Localisation and delocalisation indices as population fluctuations

1. Premises and conventions

Premise 1. The system has a fixed number N ≥ 2 of electrons in a normalised, antisymmetric state Ψ(τ₁, …, τ_N). Here τ_k stands for the position r_k and the spin of electron k, and an integral over τ_k includes the sum over that spin. The mean of a function X of the positions is ⟨X⟩ = ∫ X |Ψ|² dτ₁…dτ_N.

Premise 2. Space is divided into domains A, B, C, … that fill it and share no volume. The domains are held fixed when a mean is taken. The indicator θ_A(r) equals 1 inside A and 0 outside. Apart from boundaries of zero volume,

θ_A² = θ_A,   θ_A θ_B = 0 for B ≠ A,   Σ_A θ_A = 1.   (1)

The electron density and the pair density are defined by

ρ(r₁) = N Σ_spins ∫ |Ψ|² dr₂…dr_N,   (2)

ρ₂(r₁, r₂) = N(N − 1) Σ_spins ∫ |Ψ|² dr₃…dr_N.   (3)

In this convention ρ₂ counts ordered pairs and integrates to N(N − 1). Antisymmetry of Ψ makes |Ψ|² symmetric under an exchange of electrons, so ρ₂(r₁, r₂) = ρ₂(r₂, r₁). Integrating (3) over r₂ and comparing with (2) gives

∫ ρ₂(r₁, r₂) dr₂ = (N − 1) ρ(r₁).   (4)

An integral without a stated domain runs over all space. The symbol δ_AB is reserved for the delocalisation index, and the unit matrix is written I, with elements I_ij.

2. The population of a domain and its moments

The number of electrons in A for a given set of positions is

N̂_A = Σ_k θ_A(r_k),   with Σ_A N̂_A = N.   (5)

The second relation follows from (1). Each N̂_A is a multiplicative operator with whole-number values from 0 to N. These operators commute with one another, so the populations of all domains have a joint probability distribution, which is fixed by |Ψ|².

First moment. By the symmetry of |Ψ|², the N terms of (5) have equal means. With (2), the mean population is

N_A = ⟨N̂_A⟩ = ∫_A ρ(r) dr.   (6)

Second moments. Split the product of two populations into the terms in which the same electron appears twice and those with two different electrons:

N̂_A N̂_B = Σ_k θ_A(r_k) θ_B(r_k) + Σ_(k≠l) θ_A(r_k) θ_B(r_l).

The first sum has N terms of equal mean and is evaluated with (2). The second has N(N − 1) terms of equal mean and is evaluated with (3). Hence

⟨N̂_A N̂_B⟩ = ∫ θ_A θ_B ρ dr + D_AB,   D_AB = ∫_A dr₁ ∫_B dr₂ ρ₂(r₁, r₂).   (7)

By (1), the first integral equals N_A when B = A and vanishes when B ≠ A. Define the variance as var(N̂_A) = ⟨N̂_A²⟩ − N_A² and the covariance as cov(N̂_A, N̂_B) = ⟨N̂_A N̂_B⟩ − N_A N_B. Then

var(N̂_A) = N_A + D_AA − N_A²,
cov(N̂_A, N̂_B) = D_AB − N_A N_B for B ≠ A.   (8)

3. The hole and its sum rule

Define the exchange-correlation density as the amount by which the pair density falls short of the product of the densities:

ρ_xc(r₁, r₂) = ρ(r₁) ρ(r₂) − ρ₂(r₁, r₂).   (9)

It is symmetric in its two arguments. Integrate it over r₂. The first term gives Nρ(r₁), and by (4) the second gives (N − 1)ρ(r₁), so

∫ ρ_xc(r₁, r₂) dr₂ = ρ(r₁).   (10)

Where ρ(r₁) > 0, the ratio ρ₂(r₁, r₂)/ρ(r₁) is the density of the other electrons at r₂, given one electron at r₁. Its difference from the unconditional density is the exchange-correlation hole,

h(r₂ | r₁) = ρ₂(r₁, r₂)/ρ(r₁) − ρ(r₂) = −ρ_xc(r₁, r₂)/ρ(r₁).

Equation (10) therefore states that ∫ h(r₂ | r₁) dr₂ = −1. This is the hole sum rule: the hole contains one missing electron, wherever the reference electron is placed.

4. The indices and the three identities

Integrate ρ_xc with one argument in A and the other in B. By (6), (7) and (9),

F_AB = ∫_A dr₁ ∫_B dr₂ ρ_xc(r₁, r₂) = N_A N_B − D_AB.   (11)

The symmetry of ρ_xc gives F_AB = F_BA. The localisation index of A and the delocalisation index of two different domains are defined as

λ_A = F_AA,   δ_AB = F_AB + F_BA = 2F_AB for B ≠ A.   (12)

Thus λ_A measures the part of the holes of the electrons in A that lies within A. The index δ_AB adds the part of those holes that lies in B to the part of the holes of the electrons in B that lies in A.

First identity. Integrate the sum rule (10) over r₁ in A. The right side becomes N_A. On the left, the integral over r₂ splits into a sum over the domains, because they fill space without overlap. Thus Σ_B F_AB = N_A, where the sum includes B = A. Separating that term and using (12) gives

N_A = λ_A + ½ Σ_(B≠A) δ_AB.   (13)

Second identity. Setting B = A in (11) gives D_AA − N_A² = −λ_A. Insertion in the first line of (8) gives

var(N̂_A) = N_A − λ_A.   (14)

Third identity. For B ≠ A, comparison of (11) with the second line of (8) shows that the covariance equals −F_AB. By (12),

δ_AB = −2 cov(N̂_A, N̂_B).   (15)

A positive δ_AB therefore means that a surplus of electrons in A is, on average, accompanied by a deficit in B.

Eliminating λ_A between (13) and (14) gives

var(N̂_A) = ½ Σ_(B≠A) δ_AB.   (16)

This relation can be checked without the hole. By (5) the sum of all populations is the constant N, and the covariance of any quantity with a constant is zero. Hence var(N̂_A) + Σ_(B≠A) cov(N̂_A, N̂_B) = 0, which with (15) is (16). The integrated sum rule thus expresses the fact that the total number of electrons does not fluctuate.

Three consequences follow.

(a) A variance is the mean of a square, so (14) gives λ_A ≤ N_A. Equality means that N̂_A equals N_A with probability 1. In that case every covariance with N̂_A vanishes, and so does every δ_AB of that domain.

(b) Summing (13) over A counts each pair of domains twice, which cancels the factor ½. The result is N = Σ_A λ_A + Σ_(A<B) δ_AB, where the last sum takes each pair once.

(c) If space is divided into two domains, the sum in (16) has a single term:

δ_AB = 2 var(N̂_A) = 2 var(N̂_B).   (17)

5. The closed-shell determinant

Premise 3. Ψ is a single Slater determinant in which n = N/2 orthonormal spatial orbitals φ_i are each occupied with both spins. The N spin orbitals are called χ_a.

With (−1)^P the sign of the permutation P, the determinant is

Ψ = (N!)^(−1/2) Σ_P (−1)^P χ_P(1)(τ₁) … χ_P(N)(τ_N).   (18)

Then |Ψ|² is a double sum over permutations P, from Ψ*, and Q, from Ψ. On integration over τ₃, …, τ_N, orthonormality removes every term unless Q(k) = P(k) for all k ≥ 3. Two possibilities remain. Either Q = P, with a plus sign, or Q is P with its first two entries exchanged, with a minus sign. Each ordered pair (a, b) = (P(1), P(2)) belongs to (N − 2)! permutations, and N(N − 1)(N − 2)!/N! = 1. Therefore

N(N − 1) ∫ |Ψ|² dτ₃…dτ_N = Σ_(a,b) [ |χ_a(τ₁)|² |χ_b(τ₂)|² − χ_a*(τ₁) χ_b(τ₁) χ_b*(τ₂) χ_a(τ₂) ].   (19)

The terms with a = b have been included because the bracket vanishes for them. If τ₂ is integrated as well, Q = P is the one possibility left, and (2) gives ρ(r) = 2 Σ_i |φ_i(r)|².

Now sum (19) over the two spins. The first term in the bracket gives ρ(r₁)ρ(r₂). The second survives when χ_a and χ_b have the same spin. Both may be spin up or both spin down, which gives a factor 2. Comparison with (9) yields

ρ_xc(r₁, r₂) = 2 Σ_(i,j) φ_i*(r₁) φ_j(r₁) φ_j*(r₂) φ_i(r₂) = 2 |Σ_i φ_i*(r₁) φ_i(r₂)|².   (20)

Here and below, i and j run independently over the n occupied spatial orbitals. Define the domain overlap matrix by

S_ij(A) = ∫_A φ_i*(r) φ_j(r) dr,   with Σ_A S(A) = I.   (21)

It is Hermitian, and the sum over domains follows from the orthonormality of the orbitals. Each term of (20) is a function of r₁ times a function of r₂, so the double integral (11) factorises:

F_AB = 2 Σ_(i,j) S_ij(A) S_ji(B) = 2 tr[S(A) S(B)].

With (6) and (12),

N_A = 2 tr S(A),   λ_A = 2 tr[S(A)²],   δ_AB = 4 tr[S(A) S(B)].   (22)

For real orbitals the matrices are symmetric, and

λ_A = 2 Σ_(i,j) S_ij(A)²,   δ_AB = 4 Σ_(i,j) S_ij(A) S_ij(B).   (23)

The factor 4 is the product of a factor 2 for the two spins and a factor 2 for the two orders in F_AB + F_BA.

As a check, (21) gives Σ_B F_AB = 2 tr[S(A) I] = N_A, which is the sum rule. The last form of (20) is non-negative, so δ_AB ≥ 0 under Premise 3. A unitary mixing U of the occupied orbitals multiplies Ψ by a phase and replaces each S(A) by U†S(A)U. The traces in (22) are unchanged, so the indices depend on the space spanned by the occupied orbitals and not on the basis chosen in it.

6. The population distribution of a determinant

Take two domains, so that S(B) = I − S(A). By the invariance just shown, the orbitals may be chosen to make S(A) diagonal. Its eigenvalues are then p_k = ∫_A |φ_k|² dr, and since each φ_k is normalised they lie between 0 and 1. Equation (22) becomes

N_A = 2 Σ_k p_k,   λ_A = 2 Σ_k p_k²,   δ_AB = 4 Σ_k p_k(1 − p_k).   (24)

An orbital confined to one domain, with p_k = 0 or 1, adds nothing to δ_AB. An orbital divided equally, with p_k = ½, adds 1, which is the maximum of 4p(1 − p).

Let Pr(m) be the probability that A holds m electrons, and define the generating function G(ξ) = Σ_m Pr(m) ξ^m for ξ > 0. It is the mean of ξ raised to the power N̂_A. Because θ_A takes the values 0 and 1,

G(ξ) = ⟨ Π_k [1 + (ξ − 1) θ_A(r_k)] ⟩.

Insert (18). For each pair of permutations the integral is a product of one-electron matrix elements of 1 + (ξ − 1)θ_A. In the chosen spin orbitals this operator has a diagonal matrix, with elements 1 − p_k + p_k ξ, each occurring once for each spin. The terms with Q ≠ P therefore vanish. The N! terms with Q = P are equal and cancel the factor 1/N!, leaving

G(ξ) = Π_(k=1…n) (1 − p_k + p_k ξ)².   (25)

This is the generating function of the number of successes in 2n independent trials, two with each success probability p_k.

Put ξ = exp(s). By the definition of G, the first and second derivatives of ln G with respect to s at s = 0 are the mean and the variance of N̂_A. For one factor, ln[1 − p + p exp(s)] has first derivative p and second derivative p(1 − p) at s = 0. Hence var(N̂_A) = 2 Σ_k p_k(1 − p_k). By (24) this equals both N_A − λ_A and δ_AB/2. Equations (14) and (17) are thus recovered for the determinant by a route that uses neither the pair density nor the hole.

7. Two domains related by a mirror plane

Premise 4. The domains are the half-spaces A (z < 0) and B (z > 0). The occupied orbitals are real. Under the reflection z → −z, n_e of them are even and n_o are odd, with n_e ≥ n_o.

The density is then even in z. Where it is differentiable, its normal derivative on the plane z = 0 vanishes, so the boundary is a zero-flux surface of the density, as the topological definition of atomic domains requires.

The product of two orbitals of the same parity is even, so each half-space holds half of its integral, namely I_ij/2. The product of an even and an odd orbital is odd, so its integrals over A and B are opposite. For even φ_i and odd φ_j let T_ij = ∫_B φ_i φ_j dr. With the even orbitals listed first, and the blocks written row by row,

S(A) = [ ½I, −T ; −Tᵀ, ½I ],   S(B) = [ ½I, T ; Tᵀ, ½I ].   (26)

By the singular value decomposition of a real matrix, one orthogonal mixing of the even orbitals and one of the odd orbitals bring T to diagonal form, with n_o singular values t_k ≥ 0. The matrix S(A) then separates into n_o blocks of size 2 × 2, each coupling one even orbital to one odd orbital, and n_e − n_o single entries ½ for the even orbitals left without a partner.

A 2 × 2 block has diagonal elements ½ and off-diagonal elements −t_k, so its eigenvalues are ½ + t_k and ½ − t_k. Since these lie between 0 and 1, t_k ≤ ½. By (24) the block adds 2 × 4(¼ − t_k²) to δ_AB, and each unpartnered orbital adds 1. Therefore

δ_AB = (n_e − n_o) + 2 Σ_(k=1…n_o) (1 − 4t_k²).   (27)

Every term of the sum is non-negative, so δ_AB ≥ n_e − n_o. The lower bound is reached when every t_k equals ½. The normalised sum and difference of each pair of partners then have weights 1 and 0 in a given half-space: they are two orbitals confined to opposite sides of the plane.

8. Range of validity

Equations (13) to (17) rest on Premises 1 and 2 and hold for correlated states as well as for determinants. Equations (22) to (25) use Premise 3 in addition, and (27) uses all four premises.

That the lower bound depends on Premise 3 is shown by a two-electron singlet with the spatial function

cos η φ_e(r₁) φ_e(r₂) − sin η φ_o(r₁) φ_o(r₂),

where φ_e and φ_o are real and normalised, the first even and the second odd, and t = ∫_B φ_e φ_o dr. Let ε_k be the sign of z_k, so that N̂_A = 1 − (ε₁ + ε₂)/2. The sign function has zero mean in either orbital and the matrix element 2t between them. Hence N_A = 1 and ⟨ε₁ε₂⟩ = −2 sin η cos η (2t)² = −4t² sin 2η. The variance is ⟨(ε₁ + ε₂)²⟩/4 = (1 + ⟨ε₁ε₂⟩)/2, and (17) gives

δ_AB = 1 − 4t² sin 2η.   (28)

At η = 0 the state is a determinant with n_e = 1 and n_o = 0, and δ_AB = 1 agrees with (27). For 0 < η < π/2 and t ≠ 0 the second configuration lowers the variance, and δ_AB falls below 1.

9. Numerical illustration: a model of N₂

Configuration. Place the two nuclei on the z axis at z = ±R/2, and assume for the 14 electrons the closed-shell determinant

1σg² 1σu² 2σg² 2σu² 1πu⁴ 3σg².

The reflection z → −z is the inversion followed by a half turn about the axis. The half turn leaves a σ orbital unchanged and reverses the sign of a π orbital. The three σg and the two πu orbitals are therefore even, and the two σu orbitals are odd: n_e = 5 and n_o = 2. With the even orbitals counted as bonding and the odd ones as antibonding, n_e − n_o = 3 is the molecular-orbital bond order. Equation (27) reads

δ_AB = 3 + 2(1 − 4t₁²) + 2(1 − 4t₂²).   (29)

The product of a π and a σ orbital integrates to zero over the azimuthal angle. The two π rows of T therefore vanish, and each π orbital adds 1 to δ_AB, whatever its radial form.

Core. Assume two real core orbitals of σ symmetry that are mirror images, each zero outside its own half-space and orthogonal to all valence orbitals. Their normalised sum and difference are 1σg and 1σu. They form a separate block of S(A) with eigenvalues 1 and 0, so t₁ = ½.

Valence σ orbitals. Assume Gaussian functions of a common width w, all sharing one normalised transverse factor proportional to exp[−(x² + y²)/(2w²)]. This factor integrates to 1 in every overlap, which leaves integrals over u = z/w. With d = R/(2w), the orthonormal s and p functions on the nucleus in B are

f₁ = π^(−1/4) exp[−(u − d)²/2],   f₂ = √2 (u − d) f₁.

Their mirror images are g_k(u) = f_k(−u), and the even and odd combinations are e_k = f_k + g_k and o_k = f_k − g_k. Take 2σg and 3σg to span e₁ and e₂; by Section 5 their mixing need not be specified. Take 2σu proportional to o = o₁ + c o₂.

The assumed parameters are the distance R = 1.1 Å, the width w = 0.5 Å and the mixing coefficient c = 0.3. All numbers below belong to this model. The parameters give d = 1.10 and E = exp(−d²) = 0.2982.

Overlaps over all space. Since f₁g₁ = π^(−1/2) E exp(−u²) and g₂ = −√2 (u + d) g₁, the integrals K_kl = ∫ f_k g_l du are Gaussian moments:

K₁₁ = E,   K₁₂ = K₂₁ = −√2 dE,   K₂₂ = (2d² − 1)E.

The overlap matrix M of e₁ and e₂ and the squared norm ν of o are

M = 2(I + K),   ν = 2(1 − K₁₁) − 4cK₁₂ + 2c²(1 − K₂₂).   (30)

Their values are M₁₁ = 2.5964, M₁₂ = -0.9278, M₂₂ = 2.8469 and ν = 2.0640.

Overlaps over a half-space. Let L_kl be the integral of f_k f_l over u < 0, which equals that of g_k g_l over u > 0. Let J_kl be the integral of g_k f_l − f_k g_l over u > 0. Expanding the product e_k o_l gives

V_kl = ∫_(u>0) e_k o_l du = I_kl − 2L_kl + J_kl.

The substitution u − d → u and, for L₂₂, one integration by parts give

L₁₁ = (1 − erf d)/2,   L₁₂ = L₂₁ = −E/√(2π),   L₂₂ = L₁₁ + dE/√π.

The matrix J is antisymmetric, and g₁f₂ − f₁g₂ = 2√2 u f₁g₁ gives J₁₂ = √(2/π) E. Hence V₁₁ = erf d, V₁₂ = 2√(2/π) E, V₂₁ = 0 and V₂₂ = erf d − 2dE/√π. The half-space overlaps of e₁ and e₂ with o are v_k = V_k1 + cV_k2:

v₁ = erf d + 2c√(2/π) E,   v₂ = c(erf d − 2dE/√π).   (31)

Their values are v₁ = 1.0230 and v₂ = 0.1530.

The singular value. The matrix M^(−1/2) turns e₁ and e₂ into an orthonormal pair, so the valence σ part of T is the single column M^(−1/2)v/√ν. The singular value of a single column is its length:

t₂² = vᵀM⁻¹v/ν = (M₂₂v₁² − 2M₁₂v₁v₂ + M₁₁v₂²)/[ν(M₁₁M₂₂ − M₁₂²)].   (32)

This gives t₂² = 0.24706, and q = ¼ − t₂² = 0.00294.

The indices. The seven eigenvalues of S(A) are 1 and 0 for the core, ½ three times for the unpartnered σ orbital and the two π orbitals, and ½ + t₂ = 0.99705 and ½ − t₂ = 0.00295 for the valence pair. By (24) their contributions are:

Core pair: 2 to N_A, 2 to λ_A, 0 to δ_AB.
Valence σ pair: 2 to N_A, 2 − 4q to λ_A, 8q to δ_AB.
Unpartnered σ orbital: 1 to N_A, ½ to λ_A, 1 to δ_AB.
Two π orbitals: 2 to N_A, 1 to λ_A, 2 to δ_AB.

The totals are

N_A = 7,   λ_A = 11/2 − 4q = 5.4882,   δ_AB = 3 + 8q = 3.0235.   (33)

They satisfy λ_A + δ_AB/2 = 7, as (13) requires.

By (33), the parameters of the model enter δ_AB only through the excess 8q over the bond order. The figure shows δ_AB against R at the fixed width w = 0.5 Å, for c = 0, c = 0.3 and c = 1, with the single determinant retained at every distance. The excess depends on c but stays small, and each curve lies above the bound n_e − n_o = 3 and approaches it at large R, where the valence σ pair becomes two orbitals confined to opposite sides of the plane.

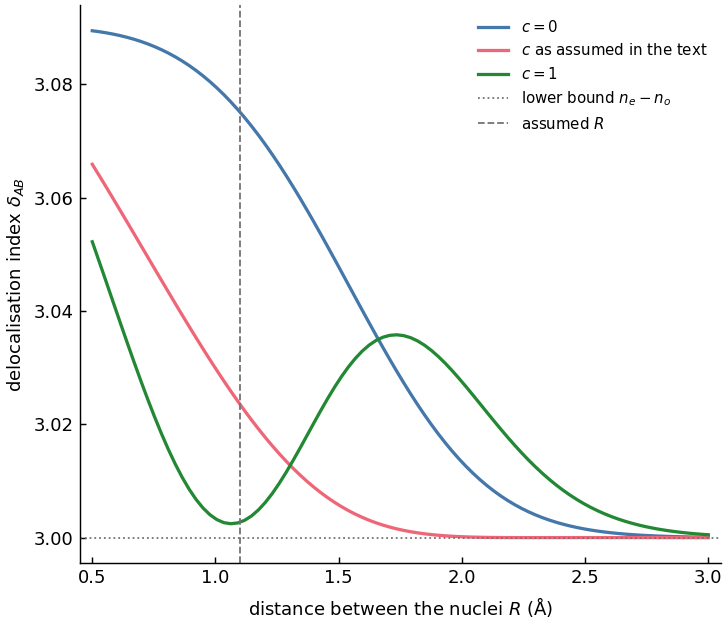

The fluctuations. The two eigenvalues of the valence pair add up to 1 and have the product q. With all seven eigenvalues, (25) becomes

G(ξ) = ξ² [(1 + ξ)/2]⁶ [q + (1 − 2q)ξ + qξ²]².   (34)

The last factor has the coefficients b₂, b₁, b₀, b₁, b₂, where b₀ = (1 − 2q)² + 2q², b₁ = 2q(1 − 2q) and b₂ = q². Multiplying by the binomial coefficients 1, 6, 15, 20, 15, 6, 1 and dividing by 2⁶ gives

Pr(7) = (20b₀ + 30b₁ + 12b₂)/64 = 0.3116
Pr(6) = Pr(8) = (15b₀ + 26b₁ + 16b₂)/64 = 0.2340
Pr(5) = Pr(9) = (6b₀ + 16b₁ + 20b₂)/64 = 0.09412
Pr(4) = Pr(10) = (b₀ + 6b₁ + 15b₂)/64 = 0.01599
Pr(3) = Pr(11) = (b₁ + 6b₂)/64 = 9.21 × 10⁻⁵
Pr(2) = Pr(12) = b₂/64 = 1.35 × 10⁻⁷

The remaining populations have zero probability, because each half-space holds its two core electrons. Direct summation gives

var(N̂_A) = Σ_m (m − 7)² Pr(m) = 1.5118,

which equals N_A − λ_A, in agreement with (14). Since N̂_B − 7 = −(N̂_A − 7), the covariance is cov(N̂_A, N̂_B) = -1.5118, and (15) gives

δ_AB = −2 cov(N̂_A, N̂_B) = 3.0235,

in agreement with (33). In this model of N₂, three electron pairs divided equally between the two atoms supply a variance of 3/2 and hence 3 units of the delocalisation index, and the incomplete localisation of the valence σ pair supplies the remaining 0.0235.